# Appendix: Equilibrium full-well capacity of a pinned photodiode in the dark

## A.1 Structure, conventions and premises

The storage node is a uniform n layer of thickness $d$ between two p regions: the pinning layer above it and the p material below it. The coordinate $x$ points downward. The upper metallurgical junction is at $x=0$ and the lower one at $x=d$. The elementary charge is $q>0$, the electrostatic potential is $\psi$, and the electric field is $E=-\mathrm d\psi/\mathrm dx$.

Let $E_{Fn}$ and $E_{Fp}$ be the electron and hole quasi-Fermi levels. The photodiode voltage $V$ is defined by

$$
qV=E_{Fp}-E_{Fn}. \tag{1}
$$

A positive $V$ is therefore a reverse bias of the n layer against the p regions. The derivation uses the following premises.

1. **Doping.** The n layer has net donor concentration $N_d$, and both p regions have net acceptor concentration $N_a$. Junctions are abrupt, dopants are fully ionised, and the permittivity $\varepsilon$ is uniform.
2. **Planar geometry.** All quantities depend on $x$ alone. The side walls of the storage region, including the closed gate opening, carry no normal field.
3. **Depletion approximation.** In Poisson's equation, each point belongs either to a neutral region, where the majority-carrier concentration equals the net doping, or to a depletion zone, where the mobile charge is set to zero. The field vanishes in neutral regions. Each p region is thick enough to retain a neutral part.
4. **Carrier statistics.** Carriers are non-degenerate, with the same intrinsic concentration $n_i$ everywhere. The temperature $T$ is uniform. Both quasi-Fermi levels are flat between the outer edges of the two depletion zones, and both neutral p regions share the level $E_{Fp}$.
5. **Dark, closed node.** There is no light. The transfer gate is closed, so that no electron passes between the n layer and the floating diffusion. No net electron flux enters from the neutral p regions. Electrons and holes are generated and recombine through Shockley–Read–Hall centres located between the outer depletion edges.

The stored electron number per area is

$$
N=\int_0^d n(x)\,\mathrm dx . \tag{2}
$$

The pinning voltage $V_{\rm pin}$ is the value of $V$ at which the two depletion zones meet inside the n layer, so that $N(V_{\rm pin})=0$. The equilibrium full-well capacity per area, $N_{\rm eq}$, is the value of $N$ that the node reaches in the dark after it has been emptied. It is assumed that $V_{\rm pin}>0$.

The derivation has three parts: the potential step across each junction fixes the depletion widths, the widths fix the charge as a function of $V$, and the generation balance fixes the value of $V$ in the dark.

## A.2 Potential step across each junction

Let $E_i$ be the intrinsic level. It follows the electrostatic energy of an electron, so that $E_i=-q\psi+\text{constant}$. For non-degenerate carriers,

$$
n=n_i\,e^{(E_{Fn}-E_i)/k_BT},\qquad
p=n_i\,e^{(E_i-E_{Fp})/k_BT}. \tag{3}
$$

As long as the n layer has a neutral core, $n=N_d$ there. In the neutral p regions $p=N_a$. Denoting the intrinsic level in these two places by $E_{i,n}$ and $E_{i,p}$, equation (3) gives

$$
E_{Fn}-E_{i,n}=k_BT\ln\frac{N_d}{n_i},\qquad
E_{i,p}-E_{Fp}=k_BT\ln\frac{N_a}{n_i}.
$$

Adding the two equations and using definition (1) yields

$$
E_{i,p}-E_{i,n}=k_BT\ln\frac{N_aN_d}{n_i^2}+qV .
$$

The left side equals $q(\psi_n-\psi_p)$, where $\psi_n$ and $\psi_p$ are the potentials of the core and of the neutral p regions. Hence

$$
\psi_n-\psi_p=V+V_{\rm bi},\qquad
V_{\rm bi}=\frac{k_BT}{q}\ln\frac{N_aN_d}{n_i^2}. \tag{4}
$$

Because the acceptor concentration is the same on both sides, the two junctions have equal built-in voltages. Because the two p regions share one hole quasi-Fermi level, they also have equal total potential steps. It is assumed that $N_aN_d>n_i^2$, which makes $V_{\rm bi}$ positive.

## A.3 Depletion widths

Consider the upper junction. Its depletion zone extends a distance $w_p$ into the p region and a distance $w_n$ into the n layer. The charge density is $-qN_a$ for $-w_p<x<0$ and $+qN_d$ for $0<x<w_n$. Gauss's law, $\mathrm dE/\mathrm dx=\rho/\varepsilon$, is integrated from the outer edges, where $E=0$:

$$
E(x)=
\begin{cases}
-\dfrac{qN_a}{\varepsilon}(x+w_p), & -w_p<x<0,\\
-\dfrac{qN_d}{\varepsilon}(w_n-x), & 0<x<w_n .
\end{cases} \tag{5}
$$

The doping step carries no sheet charge, and the permittivity is uniform. The field is therefore continuous at $x=0$, which requires

$$
N_aw_p=N_dw_n . \tag{6}
$$

This is the neutrality of the depletion zone as a whole. The potential step is the integral of $-E$ across the zone:

$$
\psi_n-\psi_p
=\frac{qN_a}{\varepsilon}\int_{-w_p}^{0}(x+w_p)\,\mathrm dx
+\frac{qN_d}{\varepsilon}\int_0^{w_n}(w_n-x)\,\mathrm dx
=\frac{q}{2\varepsilon}\left(N_aw_p^2+N_dw_n^2\right).
$$

Substituting $w_p=N_dw_n/N_a$ from equation (6) gives

$$
\psi_n-\psi_p=\frac{qN_d}{2\varepsilon}\,\frac{N_a+N_d}{N_a}\,w_n^2 .
$$

Equating this with the step in equation (4) and taking the positive root gives

$$
w_n(V)=\kappa\sqrt{V+V_{\rm bi}},\qquad
\kappa=\sqrt{\frac{2\varepsilon N_a}{qN_d(N_a+N_d)}} . \tag{7}
$$

The lower junction follows from the upper one by the reflection $x\to d-x$. It has the same doping and the same potential step, so it removes an equal width $w_n(V)$ from the n layer.

## A.4 Stored charge and pinning voltage

The neutral core occupies $w_n<x<d-w_n$ and has electron concentration $N_d$. The depletion zones contribute nothing to the stored charge under premise 3. Equation (2) becomes

$$
N(V)=N_d\left[d-2\kappa\sqrt{V+V_{\rm bi}}\right],
\qquad -V_{\rm bi}<V\le V_{\rm pin}. \tag{8}
$$

The zones meet when $2w_n(V_{\rm pin})=d$. Therefore

$$
d=2\kappa\sqrt{V_{\rm pin}+V_{\rm bi}},
\qquad
V_{\rm pin}=\frac{d^2}{4\kappa^2}-V_{\rm bi}. \tag{9}
$$

The second form shows that the assumption $V_{\rm pin}>0$ is equivalent to $d>2\kappa\sqrt{V_{\rm bi}}$. The layer must be thicker than the two depletion widths at $V=0$.

Equation (9) also separates two quantities that share the unit volt. When the layer has just been emptied, its potential maximum lies at $x=d/2$. The height of this maximum above the neutral p regions is $V_{\rm pin}+V_{\rm bi}$. The pinning voltage itself is the corresponding separation of quasi-Fermi levels divided by $q$.

Eliminating $\kappa$ from equation (8) by means of equation (9) gives the stored charge at any permitted voltage:

$$
N(V)=N_dd\left[1-\sqrt{\frac{V+V_{\rm bi}}{V_{\rm pin}+V_{\rm bi}}}\right]. \tag{10}
$$

The prefactor $N_dd$ is the donor dose of the layer. Differentiation of equation (8) gives

$$
\frac{\mathrm dN}{\mathrm dV}=-\frac{N_d\kappa}{\sqrt{V+V_{\rm bi}}}<0, \tag{11}
$$

so the stored charge grows as the photodiode voltage falls.

## A.5 Voltage reached in the dark

It remains to determine the voltage at which an emptied node comes to rest. The net generation rate per volume through Shockley–Read–Hall centres is

$$
G=\frac{n_i^2-np}{\tau_p(n+n_1)+\tau_n(p+p_1)} . \tag{12}
$$

Here $\tau_n$ and $\tau_p$ are the positive carrier lifetimes, and $n_1$ and $p_1$ are positive concentrations set by the energy of the centre. The mobile concentrations that were dropped from Poisson's equation are kept in this rate. Multiplying the two expressions in equation (3) and using equation (1) gives

$$
np=n_i^2e^{(E_{Fn}-E_{Fp})/k_BT}=n_i^2e^{-qV/k_BT}. \tag{13}
$$

This product has one value throughout the region between the outer depletion edges, because both quasi-Fermi levels are flat there. No net electron flux crosses the outer edges or the closed gate. Electrons generated on the p side of a depletion zone are carried by the field into the n layer, and the mobile charge held in the depletion zones is neglected. The electron balance per area is then

$$
\frac{\mathrm dN}{\mathrm dt}=R(V),\qquad
R(V)=n_i^2\left(1-e^{-qV/k_BT}\right)
\int_{-w_p}^{d+w_p}\frac{\mathrm dx}{\tau_p(n+n_1)+\tau_n(p+p_1)} . \tag{14}
$$

The integral is positive. Hence $R(V)$ has the sign of $V$, and it vanishes if and only if $V=0$.

This stationary point is also the end point of filling. By the chain rule and equation (11),

$$
\frac{\mathrm dV}{\mathrm dt}
=-\frac{\sqrt{V+V_{\rm bi}}}{N_d\kappa}\,R(V). \tag{15}
$$

An emptied node starts at $V=V_{\rm pin}>0$. While $V$ is positive, $R$ is positive and $V$ decreases. The voltage cannot pass below zero, because the right side of equation (15) is positive for $-V_{\rm bi}<V<0$ and would drive it back. Thus $V(t)$ decreases and is bounded below, so it has a limit $V_*\ge0$.

Suppose that $V_*$ were positive. The depletion edges and the carrier concentrations vary continuously with $V$, and so does $R$. On the closed interval from $V_*$ to $V_{\rm pin}$, the right side of equation (15) would then stay below some fixed negative number. The voltage would fall below $V_*$ in a finite time, which contradicts the definition of $V_*$ as the limit. Hence $V_*=0$.

At $V=0$ the two quasi-Fermi levels coincide and $np=n_i^2$. The node is in thermal equilibrium with the p regions. Setting $V=0$ in equation (10) gives the equilibrium full-well capacity per area:

$$
\boxed{\,N_{\rm eq}=N_dd\left[1-\sqrt{\frac{V_{\rm bi}}{V_{\rm pin}+V_{\rm bi}}}\right]\,} \tag{16}
$$

Suppose that a constant electron leakage $\ell>0$ per area and time left through the gate. A stationary state would require $R(V)=\ell$, hence $V>0$, and by equation (11) the stored charge would be below $N_{\rm eq}$. Suppose instead that light added a constant generation $\gamma>0$ per area and time. A stationary state within the range of equation (8) would require $R(V)=-\gamma$, hence $V<0$, and the stored charge would exceed $N_{\rm eq}$.

## A.6 Second route through the capacitance

The same result follows from the charge moved by small voltage steps. When $V$ rises by $\mathrm dV$, each depletion zone widens at both edges. A positive sheet of charge is uncovered at the edge of the neutral core, and an equal negative sheet is uncovered at the edge of the neutral p region. The two sheets are separated by $w_n+w_p$, so each junction has the capacitance per area $\varepsilon/(w_n+w_p)$. The core is connected to the p regions through two such junctions in parallel:

$$
C(V)=\frac{2\varepsilon}{w_n+w_p} . \tag{17}
$$

From equation (6), $w_n+w_p=w_n(N_a+N_d)/N_a$. The definition of $\kappa$ gives $2\varepsilon N_a/(N_a+N_d)=qN_d\kappa^2$. Therefore

$$
C(V)=\frac{qN_d\kappa^2}{w_n}
=\frac{qN_d\kappa}{\sqrt{V+V_{\rm bi}}}
=-q\frac{\mathrm dN}{\mathrm dV}, \tag{18}
$$

in agreement with equation (11). Filling the node from $V_{\rm pin}$ to zero stores

$$
N_{\rm eq}=\frac1q\int_0^{V_{\rm pin}}C(V)\,\mathrm dV
=2N_d\kappa\left[\sqrt{V_{\rm pin}+V_{\rm bi}}-\sqrt{V_{\rm bi}}\right]. \tag{19}
$$

Substituting $2\kappa=d/\sqrt{V_{\rm pin}+V_{\rm bi}}$ from equation (9) returns equation (16).

The capacitance decreases as $V$ rises. Its values at the two ends of the interval therefore bracket the full well:

$$
\frac{C(V_{\rm pin})V_{\rm pin}}{q}<N_{\rm eq}<\frac{C(0)V_{\rm pin}}{q}. \tag{20}
$$

## A.7 Usable fraction of the donor dose

Define the usable fraction $\eta=N_{\rm eq}/(N_dd)$ and the ratio $r=V_{\rm pin}/V_{\rm bi}$. Equation (16) becomes

$$
\eta=1-\frac{1}{\sqrt{1+r}} . \tag{21}
$$

For every positive $r$ this fraction lies between zero and one, and it increases with $r$. The remainder of the dose is

$$
N_dd-N_{\rm eq}=2N_dw_n(0). \tag{22}
$$

These donors lie in the two depletion zones that persist at equilibrium. By equation (6), their positive charge is balanced by ionised acceptors in the p regions, so no stored electrons are needed to balance it.

For small $r$, the expansion $(1+r)^{-1/2}=1-r/2+\dots$ gives $\eta\to r/2$. For large $r$, $\eta$ tends to one. A layer designed for a low pinning voltage thus makes a smaller fraction of its dose available than a layer with the same built-in voltage and a higher pinning voltage.

At fixed doping and temperature, a change of pinning voltage corresponds to a change of thickness through equation (9). Differentiating equation (19) gives

$$
\frac{\partial N_{\rm eq}}{\partial V_{\rm pin}}
=\frac{N_d\kappa}{\sqrt{V_{\rm pin}+V_{\rm bi}}}
=\frac{C(V_{\rm pin})}{q}. \tag{23}
$$

The gain in full well per volt of added pinning voltage is therefore set by the capacitance at the empty end of the range. This is the smallest capacitance in the interval from zero to $V_{\rm pin}$.

## A.8 Numerical illustration

Take a square pixel with a pitch of 800 nm, a pinning voltage of 1.0 V and a temperature of 300 K. The photodiode is a model system with these assumed parameters:

- donor concentration $N_d$ = 10¹⁷ cm$^{-3}$;
- acceptor concentration $N_a$ = 10¹⁸ cm$^{-3}$ on both sides;
- intrinsic concentration $n_i$ = 10¹⁰ cm$^{-3}$;
- relative permittivity 12;
- storage area equal to a fraction 0.6 of the pixel area.

The thickness is chosen so that the layer has the stated pinning voltage. Equations (4), (7), (9) and (16) then give the following values.

| Quantity | Value |
|---|---|
| Built-in voltage $V_{\rm bi}$ | 0.893 V |
| Layer thickness $d$ | 302 nm |
| Depletion width $w_n(0)$ at each junction | 104 nm |
| Neutral core at equilibrium, $d-2w_n(0)$ | 94.6 nm |
| Donor dose $N_dd$ | 3.02 × 10¹² cm$^{-2}$ |
| Usable fraction $\eta$ | 0.313 |
| Full well per area $N_{\rm eq}$ | 9.46 × 10¹¹ cm$^{-2}$ |

Multiplication by the storage area gives an equilibrium full well of 3630 electrons. The storage area contains 1.16 × 10⁴ donors, so less than half of the dose is usable in this model. The capacitance bounds of equation (20), multiplied by the same area, are 3060 and 4460 electrons, and the full well lies between them.

The plot below shows the donor dose and the equilibrium full well per area against the pinning voltage, with $N_d$ = 10¹⁷ cm$^{-3}$, $N_a$ = 10¹⁸ cm$^{-3}$, $n_i$ = 10¹⁰ cm$^{-3}$, a relative permittivity of 12 and $T$ = 300 K held fixed, while the thickness follows from equation (9). Both curves rise with a constant separation of 2.08 × 10¹² cm$^{-2}$, the part of the dose given by equation (22). At low pinning voltage this part takes up most of the dose, and the full well falls to zero as $V_{\rm pin}$ does.

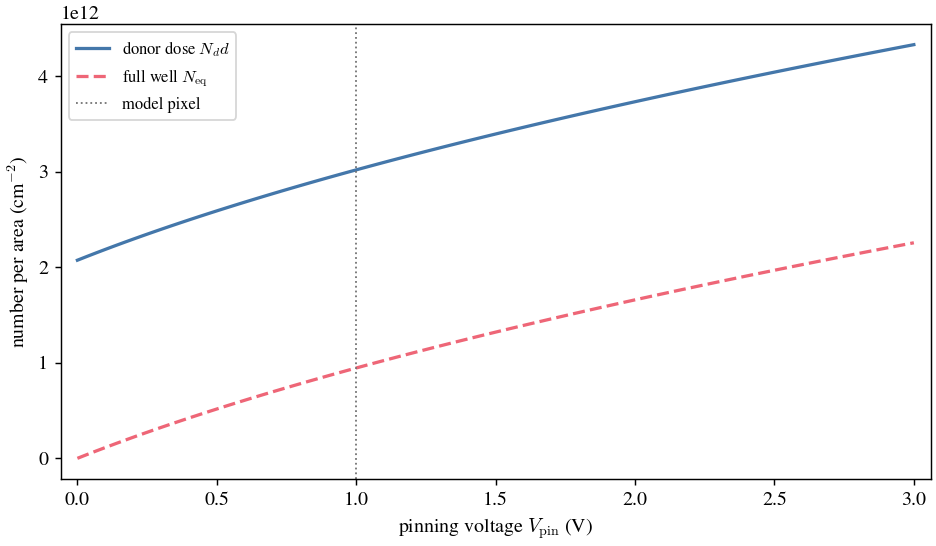

